\section*{Worked problem: reciprocity and the transcapacitance of a saturated MOSFET}

\subsection*{Statement}

A common-source amplifier stage operates at 600 K. Its transistor is a model of a lateral n-channel 4H-SiC MOSFET. The parameters below are assumed values for that temperature, so all numerical results belong to the model.

\begin{center}
\begin{tabular}{lll}
channel width & $W$ & 200 $\mu$m \\
channel length & $L$ & 5 $\mu$m \\
oxide thickness & $t_{ox}$ & 40 nm \\
relative permittivity of the oxide & $\varepsilon_{ox}$ & 3.9 \\
channel mobility & $\mu$ & 20 cm$^2$/(V\,s) \\
threshold voltage & $V_T$ & 3 V
\end{tabular}
\end{center}

Source and body are grounded. An ideal voltage source holds the gate at a bias of 8 V and adds a small signal of frequency $f = 10$ MHz. The drain is connected to $V_{DD} = 30$ V through $R_L = 20$ k$\Omega$.

\paragraph{Premises.}
\begin{enumerate}
\item The channel is a charge sheet from the source ($x=0$) to the drain ($x=L$), in the gradual-channel approximation. Its charge per area is $-C_{ox}u$, with $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$, $u=V_G-V_T-V(x)$ and $V(x)$ the channel potential. Transport is by drift at constant $\mu$.
\item The body charge and $V_T$ do not depend on bias. Constant parts of the charges are dropped, which leaves three active terminals $g$, $d$, $s$. The bias region is $V_G-V_T>V_S$, $V_D\ge V_S$.
\item In saturation, $V_D\ge V_G-V_T$, the channel ends with $u(L)=0$. The excess drain voltage falls across a region of zero length that holds no charge.
\item There is no leakage, no series resistance, and no overlap, junction or load capacitance.
\item In parts (b) to (e) the charges are quasi-static: they are those of the steady state at the instantaneous terminal voltages.
\end{enumerate}

\paragraph{Conventions.} Voltages are measured from the body. Currents are positive into the terminals. Small signals vary as $e^{\mathrm{j}\omega t}$, with $\omega=2\pi f$. The capacitance coefficients and the transcapacitance $C_m$ are
\begin{equation}
C_{ii}=\frac{\partial Q_i}{\partial V_i},\qquad
C_{ij}=-\frac{\partial Q_i}{\partial V_j}\quad(i\ne j),\qquad
C_m=C_{dg}-C_{gd}.
\label{eq:def}
\end{equation}

\paragraph{Tasks.}
\begin{enumerate}
\item[(a)] Show that $C_{ij}=C_{ji}$ throughout a convex bias region if and only if the charges, taken to be continuously differentiable, are the gradient of one function.
\item[(b)] Derive the terminal charges.
\item[(c)] Find $C_{gd}$, $C_{dg}$ and $C_m$ from $V_{DS}=0$ to saturation, and evaluate them.
\item[(d)] Find the gain, the phase lag and the input capacitance of the stage.
\item[(e)] Drive gate and drain by voltage sources, with excursions $v_1\cos\omega t$ and $v_2\sin\omega t$ about the operating point, $v_1=1$ V and $v_2=2$ V. Find the work done per cycle by the charging currents.
\item[(f)] Drop premise 5 and find the error of the quasi-static forward admittance at the signal frequency.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Reciprocity criterion}

By \eqref{eq:def}, $C_{ij}=C_{ji}$ means $\partial Q_i/\partial V_j=\partial Q_j/\partial V_i$.

Suppose $Q_i=\partial U/\partial V_i$. Then $U$ has continuous second derivatives, these commute by Schwarz's theorem, and reciprocity follows.

Conversely, suppose reciprocity. Fix a bias $\mathbf V^0$ and put $\boldsymbol\Delta=\mathbf V-\mathbf V^0$. The segment from $\mathbf V^0$ to $\mathbf V$ lies in the convex region, so we can define
\begin{equation}
U(\mathbf V)=\int_0^1\sum_i Q_i(\mathbf V^0+\lambda\boldsymbol\Delta)\,\Delta_i\,d\lambda .
\end{equation}
Differentiate, and exchange the indices of $\partial Q_i/\partial V_j$:
\begin{equation}
\frac{\partial U}{\partial V_j}
=\int_0^1\Bigl[Q_j+\lambda\sum_i\frac{\partial Q_j}{\partial V_i}\Delta_i\Bigr]d\lambda
=\int_0^1\frac{d}{d\lambda}\bigl(\lambda Q_j\bigr)\,d\lambda=Q_j(\mathbf V).
\end{equation}
Hence
\begin{equation}
C_{ij}=C_{ji}\ \text{at every bias}\quad\Longleftrightarrow\quad Q_i=\frac{\partial U}{\partial V_i}.
\label{eq:crit}
\end{equation}
The energy function $U$ is the co-energy. Its Legendre transform $E=\sum_iV_iQ_i-U$ obeys $dE=\sum_iV_i\,dQ_i$. For reciprocal charges the charging work is therefore the change of a state function, and it vanishes on a closed bias cycle.

\subsubsection*{(b) Terminal charges}

Write
\begin{equation}
\xi=\frac{x}{L},\qquad C_0=WLC_{ox},\qquad \beta=\mu C_{ox}\frac{W}{L}.
\end{equation}
The end values of $u$ are
\begin{equation}
a=u(0)=V_G-V_T-V_S,\qquad b=u(L)=\max(V_G-V_T-V_D,\,0).
\end{equation}
The channel charge per length is $\rho=-WC_{ox}u$. Let $I(x,t)$ be the channel current, counted from drain to source. Drift and continuity give
\begin{equation}
I=-\frac{\mu WC_{ox}}{2}\,\frac{\partial u^2}{\partial x},\qquad
\frac{\partial I}{\partial x}=\frac{\partial\rho}{\partial t}.
\label{eq:transport}
\end{equation}
The first equation fixes the spatial mean of $I$, the transport current:
\begin{equation}
I_T=\frac1L\int_0^L I\,dx=\frac{\beta}{2}\,(a^2-b^2).
\label{eq:IT}
\end{equation}
Multiply the second by $\xi$ and integrate by parts over the channel. Repeat with the weight $1-\xi$. The terminal currents $I_D=I(L)$ and $I_S=-I(0)$ become
\begin{equation}
I_D=I_T+\frac{dQ_D}{dt},\qquad I_S=-I_T+\frac{dQ_S}{dt},
\label{eq:currents}
\end{equation}
with
\begin{equation}
Q_D=-C_0\int_0^1\xi\,u\,d\xi,\qquad Q_S=-C_0\int_0^1(1-\xi)\,u\,d\xi .
\end{equation}
The partition of the channel charge thus follows from continuity. Neutrality gives $Q_G=-(Q_S+Q_D)$, and the gate current is $I_G=dQ_G/dt$.

In the steady state $I$ is uniform, so $u^2$ is linear in $\xi$:
\begin{equation}
u^2=a^2-(a^2-b^2)\,\xi,\qquad d\xi=-\frac{2u\,du}{a^2-b^2}.
\label{eq:profile}
\end{equation}
By premise 5 this profile goes into the charge integrals. With $u$ as the variable,
\begin{equation}
Q_G=\frac{2C_0}{a^2-b^2}\int_b^a u^2\,du=\frac23\,C_0\,\frac{a^2+ab+b^2}{a+b},
\label{eq:QG}
\end{equation}
\begin{equation}
Q_D=-\frac{2C_0}{(a^2-b^2)^2}\int_b^a (a^2-u^2)\,u^2\,du
=-\frac{2}{15}\,C_0\,\frac{2a^3+4a^2b+6ab^2+3b^3}{(a+b)^2}.
\label{eq:QD}
\end{equation}
The final forms hold at $b=a$ by continuity. $Q_S$ is \eqref{eq:QD} with $a$ and $b$ exchanged.

\subsubsection*{(c) Capacitances}

Below saturation, $\partial/\partial V_G=\partial_a+\partial_b$, $\partial/\partial V_D=-\partial_b$ and $\partial/\partial V_S=-\partial_a$. Put $\eta=b/a$, which runs from 1 at $V_{DS}=0$ to 0 at pinch-off. Differentiating \eqref{eq:QG} and \eqref{eq:QD} gives
\begin{equation}
C_{gd}=\partial_bQ_G=\frac23\,C_0\,\frac{\eta(2+\eta)}{(1+\eta)^2},
\label{eq:Cgd}
\end{equation}
\begin{equation}
C_{dg}=-(\partial_a+\partial_b)Q_D=\frac{2}{15}\,C_0\,\frac{2+14\eta+11\eta^2+3\eta^3}{(1+\eta)^3},
\label{eq:Cdg}
\end{equation}
\begin{equation}
C_{dd}=-\partial_bQ_D=\frac{2}{15}\,C_0\,\frac{\eta(8+9\eta+3\eta^2)}{(1+\eta)^3}.
\end{equation}
Both $C_{gd}$ and $C_{dd}$ vanish at $\eta=0$. The charges therefore join their saturation values with continuous derivatives, as (a) requires. Subtract \eqref{eq:Cgd} from \eqref{eq:Cdg}:
\begin{equation}
C_m=\frac{4}{15}\,C_0\,\frac{(1-\eta)(1+3\eta+\eta^2)}{(1+\eta)^3}.
\label{eq:Cm}
\end{equation}

The charges sum to zero and depend on voltage differences, so the columns and the rows of the matrix $\partial Q_i/\partial V_j$ sum to zero. Its antisymmetric part then has one independent element:
\begin{equation}
C_{dg}-C_{gd}=C_{gs}-C_{sg}=C_{sd}-C_{ds}=C_m .
\end{equation}
At $\eta=1$ no current flows, $C_m=0$, and the matrix is symmetric. For $\eta<1$, \eqref{eq:IT} and \eqref{eq:Cm} give $I_T>0$ and $C_m>0$. By \eqref{eq:crit}, no function $U$ generates the charges of the current-carrying channel.

The plot below shows $C_{dg}$, $C_{gd}$ and their difference $C_m$, in units of $C_0$, against $V_{DS}/a$ at fixed overdrive $a$. Both coefficients start from $C_0/2$ at $V_{DS}=0$, but $C_{gd}$ falls to zero at pinch-off, $V_{DS}=a$, while $C_{dg}$ falls only to $\frac{4}{15}C_0$. The transcapacitance therefore rises from zero to $\frac{4}{15}C_0$ and keeps this value throughout saturation.

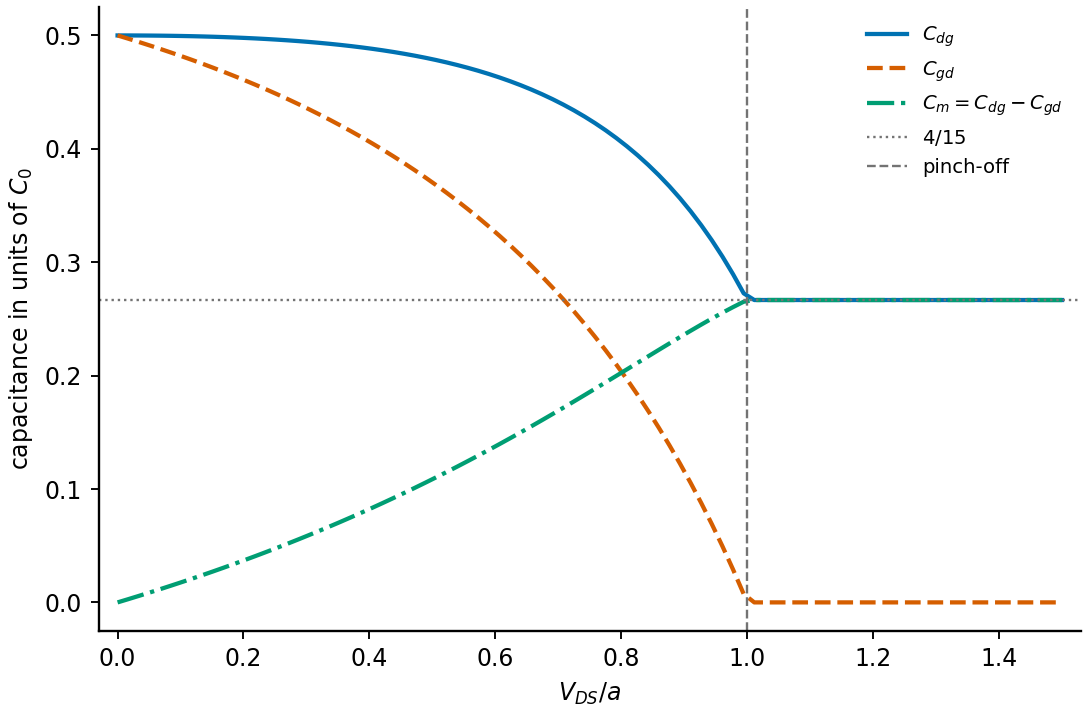

In saturation $b=0$, and
\begin{equation}
Q_G=\frac23\,C_0a,\qquad Q_D=-\frac{4}{15}\,C_0a,\qquad Q_S=-\frac25\,C_0a .
\label{eq:Qsat}
\end{equation}
The gate voltage changes $Q_D$ through $a$, while the drain voltage appears in none of the charges. Thus $C_{gg}=\frac23C_0$, $C_{dd}=0$, and
\begin{equation}
\boxed{\,C_{dg}=\frac{4}{15}\,WLC_{ox},\qquad C_{gd}=0,\qquad C_m=\frac{4}{15}\,WLC_{ox}\,}
\label{eq:result}
\end{equation}

\paragraph{Numbers.} The oxide gives $C_{ox}=86.3$ nF/cm$^2$, and
\begin{equation}
C_0=(200\ \mu\mathrm m)(5\ \mu\mathrm m)(0.863\ \mathrm{fF}/\mu\mathrm m^2)=863\ \mathrm{fF}.
\end{equation}
The overdrive is $a=5$ V and $\beta=69.1\ \mu\mathrm A/\mathrm V^2$. Try saturation:
\begin{equation}
I_T=\tfrac12\beta a^2=0.863\ \mathrm{mA},\qquad
V_{DS}=V_{DD}-R_LI_T=12.7\ \mathrm V .
\end{equation}
Since $V_{DS}>a$, the device is saturated. At the operating point
\begin{equation}
C_m=C_{dg}=\frac{4}{15}\,(863\ \mathrm{fF})=230\ \mathrm{fF},\qquad
C_{gg}=576\ \mathrm{fF}.
\end{equation}
At the same gate bias, \eqref{eq:Cgd}, \eqref{eq:Cdg} and \eqref{eq:Cm} give the following values, with $V_{DS}=a(1-\eta)$. The last row holds throughout saturation.

\begin{center}
\begin{tabular}{ccccc}
$\eta$ & $V_{DS}$ (V) & $C_{gd}$ (fF) & $C_{dg}$ (fF) & $C_m$ (fF) \\ \hline
1 & 0 & 431.6 & 431.6 & 0 \\
3/4 & 1.25 & 387.6 & 428.5 & 40.9 \\
1/2 & 2.50 & 319.7 & 413.5 & 93.8 \\
1/4 & 3.75 & 207.2 & 367.4 & 160.2 \\
0 & 5 & 0 & 230.2 & 230.2
\end{tabular}
\end{center}

\subsubsection*{(d) The amplifier stage}

Linearise \eqref{eq:currents} and $I_G=dQ_G/dt$ in saturation, with the source grounded. The transconductance is $g_m=\partial I_T/\partial V_G=\beta a$, and $I_T$ does not depend on $V_D$. The small-signal currents are
\begin{equation}
i_d=(g_m-\mathrm j\omega C_{dg})\,v_g,\qquad
i_g=\mathrm j\omega\,(C_{gg}v_g-C_{gd}v_d).
\label{eq:small}
\end{equation}
With $C_{dg}=C_m$ the forward admittance is
\begin{equation}
Y=\frac{i_d}{v_g}=g_m(1-\mathrm j\omega\tau_m),\qquad
\tau_m=\frac{C_m}{g_m}=\frac{4}{15}\,\frac{L^2}{\mu a}.
\label{eq:Y}
\end{equation}
The load imposes $v_d=-R_Li_d$, so
\begin{equation}
\frac{v_d}{v_g}=-g_mR_L\,(1-\mathrm j\omega\tau_m).
\end{equation}
Beyond the inversion, the output lags by $\psi=\arctan\omega\tau_m$. To first order in $\omega$ this is a delay $\tau_m$, independent of $W$ and $C_{ox}$. Numerically,
\begin{equation}
g_m=0.345\ \mathrm{mS},\qquad
g_mR_L=(0.345\ \mathrm{mS})(20\ \mathrm k\Omega)=6.91,
\end{equation}
\begin{equation}
\tau_m=\frac{230\ \mathrm{fF}}{0.345\ \mathrm{mS}}=0.667\ \mathrm{ns},\qquad
\psi=2.399^\circ .
\end{equation}
To first order in $\omega$, the second equation of \eqref{eq:small} gives the input capacitance
\begin{equation}
C_{in}=\frac{i_g}{\mathrm j\omega v_g}=C_{gg}+g_mR_L\,C_{gd}=0.576\ \mathrm{pF}.
\end{equation}
The Miller term is zero because $C_{gd}=0$.

A symmetric matrix with the same $C_{gg}$ cannot reproduce both $Y$ and $C_{in}$. Lowering $C_{dg}$ to zero removes the delay. Raising $C_{gd}$ to $C_{dg}$ gives $C_{in}=2.17$ pF, too large by a factor of 3.76.

\subsubsection*{(e) Work around a bias cycle}

With $V_S=0$, the power entering the terminals is
\begin{equation}
P=V_DI_T+V_G\frac{dQ_G}{dt}+V_D\frac{dQ_D}{dt}.
\end{equation}
The last two terms belong to the charging currents. Integrate them over a counterclockwise cycle in the $(V_G,V_D)$ plane, first by parts and then with Green's theorem:
\begin{equation}
E_Q=-\oint(Q_G\,dV_G+Q_D\,dV_D)
=\iint\Bigl(\frac{\partial Q_G}{\partial V_D}-\frac{\partial Q_D}{\partial V_G}\Bigr)dV_G\,dV_D
=\iint C_m\,dV_G\,dV_D .
\end{equation}
So $C_m$ is the charging work per unit area enclosed in the bias plane.

The given cycle is a counterclockwise ellipse of area $\pi v_1v_2$. Let $a$ and $V_{DS}$ denote the operating-point values. Since $v_1<a$ and $V_{DS}-v_2>a+v_1$, the device stays on and saturated, and $C_m$ is constant:
\begin{equation}
E_Q=\pi C_mv_1v_2=\pi\,(230\ \mathrm{fF})(1\ \mathrm V)(2\ \mathrm V)=1.45\ \mathrm{pJ}.
\end{equation}
Reciprocal charges would give zero, by (a). Reversing the cycle reverses the sign of $E_Q$. In either direction the transport current absorbs
\begin{equation}
E_T=\int_0^{1/f}V_DI_T\,dt=\frac{\beta V_{DS}}{2f}\Bigl(a^2+\frac{v_1^2}{2}\Bigr)=1.12\ \mathrm{nJ}.
\end{equation}
Here $E_T>E_Q$, so the transistor absorbs net energy on the reversed cycle as well.

\subsubsection*{(f) Error of the quasi-static admittance}

Eliminating $I$ from \eqref{eq:transport} gives
\begin{equation}
\frac{\partial u}{\partial t}=\frac{\mu}{2}\,\frac{\partial^2u^2}{\partial x^2}.
\end{equation}
Put $z=1-\xi$. By \eqref{eq:profile} the saturated steady state is $u_0=a\sqrt z$. Write $u^2=u_0^2+2w(z)e^{\mathrm j\omega t}$, so that the amplitude of $u-u_0$ is $w/u_0$ to first order in $w$. Then
\begin{equation}
\frac{d^2w}{dz^2}=\frac{\sigma\,w}{\sqrt z},\qquad
\sigma=\mathrm j\omega\,\frac{L^2}{\mu a},\qquad w(0)=0,\quad w(1)=a\,v_g .
\end{equation}
The solution that vanishes at the drain is proportional to
\begin{equation}
\varphi(z)=\sum_{k=0}^\infty c_k\,\sigma^kz^{p_k},\qquad
p_k=1+\frac{3k}{2},\qquad c_0=1,\qquad c_k=\frac{c_{k-1}}{p_k(p_k-1)} .
\end{equation}
The series converges for every $\sigma$ by the ratio test. The recurrence is solved by
\begin{equation}
c_k=\Bigl(\frac49\Bigr)^k\frac{\Gamma(5/3)}{k!\,\Gamma(k+5/3)},\qquad
c_1=\frac{4}{15},\qquad c_2=\frac{1}{45}.
\end{equation}
The source condition gives $w=a\,v_g\,\varphi(z)/\varphi(1)$. By \eqref{eq:transport} the drain current is $i_d=\beta\,w'(0)$, and $\varphi'(0)=1$. The forward admittance without premise 5 is therefore
\begin{equation}
\tilde Y=\frac{g_m}{\varphi(1)}=g_m\Bigl(1-\frac{4}{15}\,\sigma+\frac{11}{225}\,\sigma^2+\dots\Bigr).
\end{equation}
Its linear term is $-\mathrm j\omega\,\frac{4}{15}C_0$. This reproduces $C_{dg}$ in \eqref{eq:result} without any partition of the channel charge.

At 10 MHz, $|\sigma|=0.157$. Summing the series gives a lag of $2.400^\circ$, against $2.399^\circ$ from \eqref{eq:Y}. The relative error of the quasi-static admittance is
\begin{equation}
\frac{|Y-\tilde Y|}{|\tilde Y|}=0.12\,\%,
\end{equation}
in agreement with the leading term $\frac{11}{225}|\sigma|^2=0.12\,\%$.